Dear colleague,

A long, fully hydroxylated row that loses its OH groups in random neighbouring pairs keeps, on average, a finite fraction of them. Each OH whose two neighbours have both reacted with somebody else is stranded. I derive below that the mean stranded fraction is $e^{-2}$, or 13.5 percent, whatever the rate constant. I then put in the lattice of your SnO$_2$(110) surface.

## Premises

1. A row has $N$ sites in a line, numbered $1$ to $N$. At time $t=0$ each site carries one OH. I call the link between two neighbouring sites a bond of the row, so there are $N-1$ bonds.
2. Two neighbouring OH groups that are both still present react as
$$2\,\mathrm{OH}\;\rightarrow\;\mathrm{H_2O(gas)}+\mathrm{O}+\text{empty site}.$$
The water takes both hydrogens and one of the two oxygens.
3. Every such pair reacts with the same probability per unit time, $k(t)$, whatever has happened elsewhere on the row. The rate may change during a temperature ramp.
4. The reaction is irreversible. Protons do not hop, oxygen does not move along the row, water does not return, and there is no other path by which hydrogen leaves or arrives. Different rows do not react with each other.

"Survivor" means a site that still carries its OH. After a reaction neither of its two sites does, so for counting hydrogen it does not matter which of them kept the oxygen.

It is convenient to measure time by

$$\theta(t)=\int_0^t k(t')\,dt' .$$

In this variable each pair reacts at unit rate. "The end" means $\theta\to\infty$.

## Step 1: give every bond a clock

Attach to each bond an independent clock that rings once, at a random $\theta$ with exponential distribution of unit rate. The probability that it is still silent at $\theta$ is $e^{-\theta}$. When a clock rings, its two OH groups react if both are present; otherwise nothing happens.

This reproduces the premises. A bond with both OH groups present cannot have rung earlier, because that ring would have removed them. Its clock is therefore still silent, and a silent exponential clock rings at unit rate regardless of its past. A bond that has lost an OH is dead for good, so one ring per clock suffices.

## Step 2: cut the row at one site

Choose site $j$. The sites $1,\dots,j$ form a left part and the sites $j,\dots,N$ a right part. They share site $j$ but no bond. Now imagine each part running as a row of its own, with the same clocks.

Site $j$ survives to $\theta$ in the full row if and only if it survives to $\theta$ in both separate parts:

- Suppose it is removed in the full row, say by its right-hand bond. Until that moment site $j$ was present, so the right part had evolved just as it would have alone. The same ring removes site $j$ in the separate right part.
- Suppose it is removed in a separate part at some moment. In the full row it has then either been removed earlier from the other side, or it is removed at this moment.

The two parts use different clocks, so their fates are independent. Let $q_m(\theta)$ be the probability that the end site of a row of $m$ sites survives to $\theta$. Site $j$ is the end of a row of $j$ sites on the left and of $N+1-j$ sites on the right. Hence

$$\Pr(\text{site } j \text{ survives})=q_j(\theta)\,q_{N+1-j}(\theta).$$

The problem is reduced to the end of a row.

## Step 3: the end site

A single site has no partner, so $q_1=1$. For $m\ge 2$, number the sites from the end. Site 1 can be lost through the bond 1–2 alone, and this needs both OH groups to be present. Therefore

$$\frac{dq_m}{d\theta}=-\Pr(\text{sites 1 and 2 both present}).$$

Both are present at $\theta$ precisely when two things hold: the clock of bond 1–2 is silent, and site 2 has not been removed from its other side. While bond 1–2 is silent, the sites $2,\dots,m$ behave as a separate row of $m-1$ sites with site 2 at its end. The clocks are independent, so the probabilities multiply:

$$\frac{dq_m}{d\theta}=-e^{-\theta}\,q_{m-1}(\theta),\qquad q_m(0)=1.$$

Put $u=1-e^{-\theta}$, which runs from 0 to 1. Since $du=e^{-\theta}d\theta$,

$$\frac{dq_m}{du}=-q_{m-1},\qquad q_m(u=0)=1.$$

Integrating upwards from $q_1=1$ gives $q_2=1-u$, then $q_3=1-u+u^2/2$, and in general

$$q_m(u)=\sum_{r=0}^{m-1}\frac{(-u)^r}{r!}.$$

Induction confirms it: differentiation lowers each power by one, supplies the minus sign and leaves the sum for $m-1$, while at $u=0$ the sum equals 1.

## Step 4: count the survivors on the whole row

Let $M_N(u)$ be the mean number of survivors. Adding the probabilities of Step 2,

$$M_N(u)=\sum_{j=1}^{N}q_j(u)\,q_{N+1-j}(u).$$

This is a convolution, so a generating function evaluates it. For $|x|<1$, multiplying a power series by $1/(1-x)$ turns its coefficients into partial sums. Thus

$$\sum_{m\ge1}q_m(u)\,x^m=\frac{x\,e^{-ux}}{1-x}.$$

The square of this series has $M_N$ as its coefficient of $x^{N+1}$:

$$\sum_{N\ge1}M_N(u)\,x^{N+1}=\frac{x^2e^{-2ux}}{(1-x)^2}.$$

With $1/(1-x)^2=\sum_{n\ge0}(n+1)x^n$, reading off the coefficient yields

$$M_N(u)=\sum_{r=0}^{N-1}(N-r)\frac{(-2u)^r}{r!}.$$

A row of four sites lets you check this by hand. At the end, $u=1$, the formula gives $4-6+4-4/3=2/3$. Directly: the first reaction takes the middle pair with probability $1/3$ and strands two OH groups. Otherwise it takes an outer pair, and the other two OH groups later react together. The mean is $2\times 1/3=2/3$, as required.

## Step 5: let the row become long

The surviving fraction is

$$\frac{M_N(u)}{N}=\sum_{r=0}^{N-1}\left(1-\frac rN\right)\frac{(-2u)^r}{r!}.$$

Extend the sum to infinity and call the added terms the tail. The two sums needed are

$$\sum_{r=0}^{\infty}\frac{(-2u)^r}{r!}=e^{-2u},\qquad
\sum_{r=0}^{\infty}r\,\frac{(-2u)^r}{r!}=-2u\,e^{-2u}.$$

Consequently

$$\frac{M_N(u)}{N}=e^{-2u}\left(1+\frac{2u}{N}\right)-T_N,$$

$$T_N=\sum_{r=N}^{\infty}\left(1-\frac rN\right)\frac{(-2u)^r}{r!}.$$

For $r\ge N$ the bracket has magnitude $(r-N)/N\le r/N$, and $u\le1$. So

$$N|T_N|\le\sum_{r=N}^{\infty}r\,\frac{2^r}{r!}.$$

The right-hand side is the remainder of a convergent series and tends to zero as $N$ grows. The tail therefore vanishes faster than $1/N$, and the term $2u/N$ is the leading effect of the two row ends.

For $N\to\infty$ the fraction of OH still present at time $t$ is

$$f(t)=\exp\!\left[-2\left(1-e^{-\theta(t)}\right)\right].$$

At the end $\theta\to\infty$, $u\to1$, and

$$\boxed{f_\infty=e^{-2}}$$

## Step 6: the survivors are isolated

Two neighbouring OH groups can both be present at $\theta$ only if their clock is silent, which has probability $e^{-\theta}$. The mean fraction of bonds that still join two OH groups is therefore at most $e^{-\theta}$, and it tends to zero. The boxed fraction consists of isolated OH groups, and it is the mean hydrogen floor of a long row.

## What this means for your measurement

**The floor does not depend on $k$.** A larger $\theta$ brings the mean OH fraction of a long row closer to $e^{-2}$, but under these premises it cannot take this mean below that value. The requirement is that $\theta$ grows without limit.

Step 5 is illustrated by the mean OH fraction $f(t)$ of a long row, plotted for three assumed constant rates, $k=$ 0.005, 0.01 and 0.02 s$^{-1}$. A smaller $k$ delays the fall, but all three curves approach the same floor $e^{-2}$.

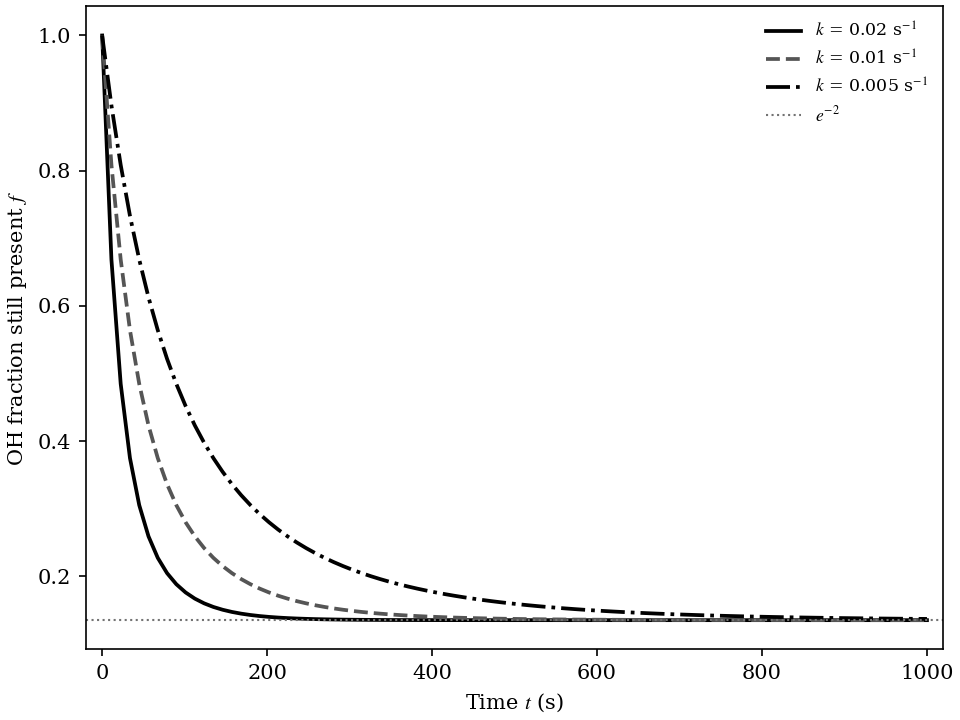

**The approach has a definite form.** For a long row,

$$\frac{f(t)}{f_\infty}=\exp\!\left(2e^{-\theta(t)}\right).$$

To come within a relative excess $\delta$ of the floor you need

$$\theta_\delta=\ln\frac{2}{\ln(1+\delta)}.$$

At constant $k$ the time is $t_\delta=\theta_\delta/k$.

**The spacings carry a signature.** The sites between two successive survivors were emptied in neighbouring pairs, and no pair can straddle a survivor. Their number is even, and it is not zero because survivors are isolated. Successive survivors are therefore separated by 3, 5, 7, … row periods. An even separation at the end, on a row that started fully hydroxylated, would show that at least one premise had failed.

## Numerical illustration: SnO$_2$(110)

I take an unrelaxed, bulk-terminated surface. The hydroxyl rows run along [001] with one OH per period $c$, and neighbouring rows are $\sqrt2\,a$ apart. This row arrangement is part of the model. The compiled room-temperature values (Hiroi 2015) are $a=$ 4.73735 Å and $c=$ 3.1864 Å.

The initial OH density is

$$\sigma_0=\frac{1}{\sqrt2\,a\,c},$$

which is 4.68 nm$^{-2}$. On long rows the model leaves $\sigma_\infty=e^{-2}\sigma_0$ and releases $(\sigma_0-\sigma_\infty)/2$ water molecules per area, since each molecule removes two OH groups. The mean length of row per survivor is $c\,e^{2}$.

For the time scale I use an assumed constant rate $k=$ 0.01 s$^{-1}$ per pair and ask for an excess $\delta$ of 1 percent over the floor. For the end effect I use an assumed row length of $N=$ 50 sites, which is 15.9 nm, and the fraction $e^{-2}(1+2/N)$ from Step 5.

| Quantity | Model result |
|---|---|
| Final OH fraction, long row | 13.5 percent |
| Final OH density, long rows | 0.634 nm$^{-2}$ |
| Water released, long rows | 2.03 nm$^{-2}$ |
| Mean row length per survivor, long row | 2.35 nm |
| Smallest separation of survivors, $3c$ | 0.956 nm |
| Time to reach the chosen excess, long row | 530 s |
| Final OH fraction, row of 50 sites | 14.1 percent |

Under these premises, the density to compare with your residual hydrogen signal after a complete anneal is 0.634 OH per nm$^2$ for long rows, and 0.659 OH per nm$^2$ if every row has the assumed finite length.